FIRST-MOMENT RULE FOR THE TIME-INTEGRATED DEFECT EXCESS

Result. A silicon layer holds implantation damage near a surface that is a perfect sink for interstitials (I) and vacancies (V). During an isothermal anneal all excess defects finally disappear. At every depth x below the damage,

∫₀^∞ (D_I δI − D_V δV) dt = Q R_p + N_F d.

Q: added interstitials per area, at mean depth R_p.
N_F: Frenkel pairs per area.
d: mean depth of the pair interstitials minus mean depth of the pair vacancies. It is a signed difference of depths, positive when the interstitials lie deeper.
δI, δV: free concentrations minus their equilibrium values.

The right side is the first moment of the initial net interstitial profile. No recombination rate, trapping rate or cluster energy enters it.

1. PREMISES AND CONVENTIONS

P1. Geometry. Depth x runs from the surface x = 0 to a deep plane x = L. All quantities are uniform parallel to the surface. The initial damage lies between x = 0 and x = x_d, with x_d < L.

P2. Transport. Only single interstitials and single vacancies move. The temperature is fixed. D_I, D_V and the equilibrium concentrations C_I*, C_V* are uniform and constant. With δI = C_I − C_I* and δV = C_V − C_V*, the fluxes toward larger x are −D_I ∂δI/∂x and −D_V ∂δV/∂x.

P3. Reactions. Traps and clusters are immobile. b_I and b_V are the concentrations of interstitials and vacancies bound in them, again as excesses over equilibrium. A cluster of m interstitials counts m times. Every reaction acts at one depth, and annihilation removes one interstitial together with one vacancy.

P4. Boundaries. Perfect sink at the surface: δI = δV = 0 at x = 0 for t > 0. At x = L the net flux, interstitials minus vacancies, is zero.

P5. End state. Define the net interstitial excess

n(x,t) = δI + b_I − δV − b_V.

As t → ∞, ∫₀^L |n| dx → 0. No net excess is then left.

The initial profile is n₀(x) = n(x,0). It counts free and bound defects alike, and it vanishes for x > x_d. The fields are taken smooth enough that time integration and depth differentiation may be interchanged.

2. THE REACTIONS CANCEL IN THE NET BALANCE

Name the net local rates:

r: free I meets free V, less thermal pair generation
s_I, s_V: capture of free I or free V by traps and clusters, less release
a_I: free V annihilates a bound I
a_V: free I annihilates a bound V

The four balances are

∂δI/∂t = D_I ∂²δI/∂x² − r − s_I − a_V
∂b_I/∂t = s_I − a_I
∂δV/∂t = D_V ∂²δV/∂x² − r − s_V − a_I
∂b_V/∂t = s_V − a_V

Add the first two and subtract the last two.
- r appears once with each sign and cancels.
- s_I cancels between free and bound interstitials, s_V between free and bound vacancies.
- a_I removes a bound I and a free V, so it cancels in the difference. The same holds for a_V.

What remains is

∂n/∂t = ∂²u/∂x², with u = D_I δI − D_V δV. (1)

Equation (1) is linear in u whatever the form of the rates. They may be nonlinear, depend on cluster size or vary with depth. Locality and pairwise annihilation are the properties used.

The boundary conditions for u follow from P4:

u(0,t) = 0, ∂u/∂x = 0 at x = L. (2)

3. INTEGRATION OVER TIME

Let the anneal run to a finite time T and define

Φ_T(x) = ∫₀^T u(x,t) dt.

Integrate (1) over time from 0 to T:

d²Φ_T/dx² = n(x,T) − n₀(x). (3)

Integrate (2) in the same way:

Φ_T(0) = 0, dΦ_T/dx = 0 at x = L. (4)

The time-dependent problem has become an ordinary differential equation in depth. Its source is the net excess lost at each depth.

4. TWO INTEGRATIONS OVER DEPTH

First integration. Integrate (3) from x to L and use the second condition in (4):

dΦ_T/dx = ∫ₓ^L [n₀(x′) − n(x′,T)] dx′. (5)

Second integration. Integrate (5) from 0 to x and use Φ_T(0) = 0:

Φ_T(x) = ∫₀^x dy ∫_y^L [n₀(x′) − n(x′,T)] dx′.

Exchange the order of integration. For a fixed source depth x′, the variable y runs over all values below both x and x′. That interval has length min(x,x′). Hence

Φ_T(x) = ∫₀^L min(x,x′) [n₀(x′) − n(x′,T)] dx′. (6)

Limit T → ∞. Since min(x,x′) ≤ L, the part of (6) with n(x′,T) has magnitude at most L ∫₀^L |n(x′,T)| dx′. By P5 this tends to zero. The time integral therefore converges, and

Φ(x) = ∫₀^∞ u dt = ∫₀^L min(x,x′) n₀(x′) dx′. (7)

Equation (7) holds at every depth, inside the damage as well as below it.

5. BELOW THE DAMAGE

Take x ≥ x_d. Wherever n₀ differs from zero, x′ ≤ x_d ≤ x, so min(x,x′) = x′. Then

Φ(x) = ∫₀^L x′ n₀(x′) dx′ = M for x_d ≤ x ≤ L. (8)

M is the first moment of the initial net interstitial profile, measured from the sink. It has the unit 1/length, because n₀ is a number per volume.

Φ does not depend on x below the damage. By (5) with T → ∞, the time-integrated net flux through each plane there is zero. Net interstitials that pass such a plane on their way down are balanced by those that return to the surface.

6. THE MOMENT IN TERMS OF IONS AND PAIRS

Split the initial defects into three profiles:

n₀(x) = f_Q(x) + f_I(x) − f_V(x).

f_Q: added interstitials, area Q, mean depth R_p.
f_I: interstitials of the Frenkel pairs, area N_F, mean depth x_I.
f_V: vacancies of the same pairs, area N_F, mean depth x_V.

A mean depth is the first moment divided by the area, so

M = Q R_p + N_F x_I − N_F x_V.

With d = x_I − x_V:

M = Q R_p + N_F d. (9)

Together, (8) and (9) are the stated rule.

Reading by single defects. By (5), the slope dΦ/dx at depth x is the net number of interstitials that started deeper than x.
- An added interstitial at depth z contributes slope 1 from the surface to z, hence a rise z.
- A pair with its vacancy at z and its interstitial at z + h, h > 0, contributes slope 1 between these two depths and slope 0 elsewhere, hence a rise h.
The sum of all rises is Q R_p + N_F d per area. If no pair interstitial lies above its own vacancy, Φ never decreases with depth.

The total slope at the surface is ∫₀^L n₀ dx = Q. Pairs give no net number of defects to the surface, yet they raise Φ below the damage by N_F d.

7. SECOND ROUTE: DECAY OF THE MOMENT

Let M(t) = ∫₀^L x n(x,t) dx. Insert (1) and integrate by parts:

dM/dt = ∫₀^L x ∂²u/∂x² dx = [x ∂u/∂x]₀^L − [u]₀^L.

The first bracket vanishes at x = 0 through the factor x and at x = L through (2). In the second bracket u(0,t) = 0. Thus

dM/dt = −u(L,t). (10)

By P5 the moment ends at zero. Integration of (10) over all times gives ∫₀^∞ u(L,t) dt = M(0), which is (8) at x = L.

A solvable case. Let interstitials alone be present, without reactions, and let n₀ = A sin(πx/2L). This profile reaches down to L, so x = L is the plane at which to apply the rule. The solution of the diffusion equation with (2) is

δI = A sin(πx/2L) exp(−D_I π² t/4L²).

At x = L the time integral of D_I δI is 4AL²/π². The first moment is ∫₀^L x A sin(πx/2L) dx = 4AL²/π². The two agree.

8. CONSEQUENCES OF THE DERIVATION

(a) Early recombination. Suppose that p pairs per area annihilate locally before N_F and d are counted. Interstitials and vacancies vanish in equal numbers at equal depths, so n₀ is unchanged. The count is now N_F − p, and the mean separation of the survivors is

d′ = N_F d/(N_F − p).

The product (N_F − p) d′ equals N_F d. Number and separation must therefore be taken at the same stage. A separation from before recombination multiplied by a number from after it gives a wrong moment.

(b) Remaining clusters. If n(x,T) tends to a profile n_∞(x) instead of zero, (6) gives below both the damage and the remaining clusters

Φ = ∫₀^L x [n₀(x) − n_∞(x)] dx.

N_c interstitials per area that stay in clusters at mean depth R_c lower the result by N_c R_c.

(c) Imperfect surface. Let both species obey ∂δ/∂x = δ/ℓ at x = 0, with the same length ℓ. Then u = ℓ ∂u/∂x there, and after time integration Φ(0) = ℓ dΦ/dx. The slope at the surface is Q. Equation (7) gains the constant ℓQ, and below the damage

Φ = Q (R_p + ℓ) + N_F d.

The pair term is unchanged, since pairs carry no net number to the surface.

(d) Sink at the deep plane. Replace the zero-flux condition at x = L by δI = δV = 0. Then Φ(0) = Φ(L) = 0 and d²Φ/dx² = −n₀. Multiply by x and integrate from 0 to L:

L dΦ/dx at x = L equals −M.

Below the damage Φ is a straight line, because n₀ = 0 there. The line has slope −M/L and reaches zero at L, so

Φ(x) = M (1 − x/L) for x_d ≤ x ≤ L.

For fixed x and L → ∞ this tends to M. The rule therefore also describes the upper part of a wafer with a distant sink on its back side.

(e) From the difference to the interstitials alone. The rule fixes the integral of D_I δI − D_V δV. To separate the terms, add a premise at the depth of interest: local I–V equilibrium, C_I C_V = C_I* C_V*, with δI ≥ 0. Then

δV = −C_V* δI/(C_I* + δI) ≤ 0,

u = δI [D_I + D_V C_V*/(C_I* + δI)].

The interstitial share of u is, for δI > 0,

D_I δI/u = D_I (C_I* + δI)/[D_I (C_I* + δI) + D_V C_V*].

This share grows with δI. It lies between its limit for δI → 0,

φ = D_I C_I*/(D_I C_I* + D_V C_V*),

and 1. Multiply by u ≥ 0 and integrate over time:

φ M ≤ ∫₀^∞ D_I δI dt ≤ M. (11)

(f) A tracer below the damage. Consider a tracer so dilute that it leaves the defect balance unchanged. Let its diffusivity follow the interstitials, D_t = D_t* C_I/C_I*. The diffusivity–time product added by the damage is

Θ = ∫₀^∞ (D_t − D_t*) dt = [D_t*/(D_I C_I*)] ∫₀^∞ D_I δI dt.

With (11):

D_t* M/(D_I C_I* + D_V C_V*) ≤ Θ ≤ D_t* M/(D_I C_I*). (12)

9. NUMERICAL ILLUSTRATION: ARSENIC-IMPLANTED SILICON

Model. An arsenic-implanted silicon layer is described in its as-implanted state, before the anneal. It is assumed to satisfy P1–P5. The dose is 10¹³ cm⁻², and each ion is assumed to add one interstitial, so Q equals the dose.

Assumed damage parameters:
mean depth R_p = 40 nm
Frenkel pairs per ion: 100
mean recoil separation d = 2 nm, interstitials deeper

Number and separation refer to the same stage, the start of the anneal. The pair density is N_F = 1.00 × 10¹⁵ cm⁻².

Moment.
Q R_p = 4.00 × 10⁷ cm⁻¹
N_F d = 2.00 × 10⁸ cm⁻¹
M = 2.40 × 10⁸ cm⁻¹

The recoil term is the larger one. The moment is 6 times that of the added interstitials alone. Per ion it amounts to 240 nm: the same moment as one interstitial placed at that depth.

Profile inside the damage. Assume that the vacancies and the added interstitials both follow the normalized shape 6x(w − x)/w³ for 0 ≤ x ≤ w, with w = 2R_p. Its mean depth is R_p. The pair interstitials follow the same shape shifted deeper by d. The damage then ends at x_d = w + d = 82 nm.

For the unshifted shape, the fraction deeper than y is 1 − 3y²/w² + 2y³/w³. Its integral from 0 to x is

H(x) = x − x³/w² + x⁴/(2w³), 0 ≤ x ≤ w.

The shifted shape gives d + H(x − d) for d ≤ x ≤ w + d. Equation (7) becomes

Φ(x) = Q H(x) + N_F [d + H(x − d) − H(x)], d ≤ x ≤ w.

At x = R_p this is 1.29 × 10⁸ cm⁻¹, a fraction 0.536 of the value below the damage. For x ≥ x_d both H terms have reached w/2 = R_p, and Φ = Q R_p + N_F d = M.

The pair contribution starts flat at the surface, yet below the damage it lies well above that of the added interstitials. The figure shows both parts and their sum Φ(x) against depth, for Q = 10¹³ cm⁻², R_p = 40 nm, 100 pairs per ion and d = 2 nm. All three curves are constant beyond x_d, where the sum equals M.

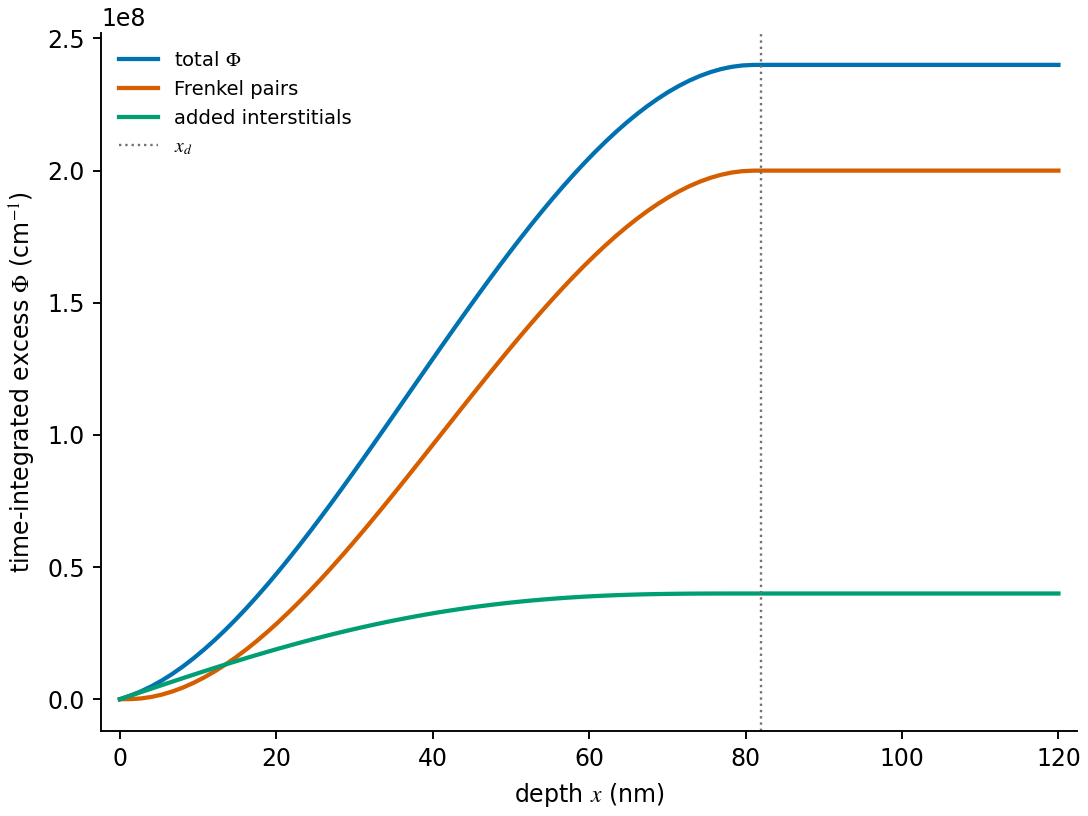

Tracer below the damage. Assume at the anneal temperature
D_I C_I* = 10³ cm⁻¹ s⁻¹
D_V C_V* = 5 × 10² cm⁻¹ s⁻¹
D_t* = 10⁻¹⁷ cm² s⁻¹
and local I–V equilibrium with δI ≥ 0 at the tracer.

The interstitial fraction is φ = 0.667. Equation (12) gives

160 nm² ≤ Θ ≤ 240 nm².

With d = 0 and all else equal, both bounds would be smaller by the factor 6: 26.7 nm² and 40 nm². In this model layer most of the moment that drives the tracer comes from the recoil separation of pairs that add no net interstitials.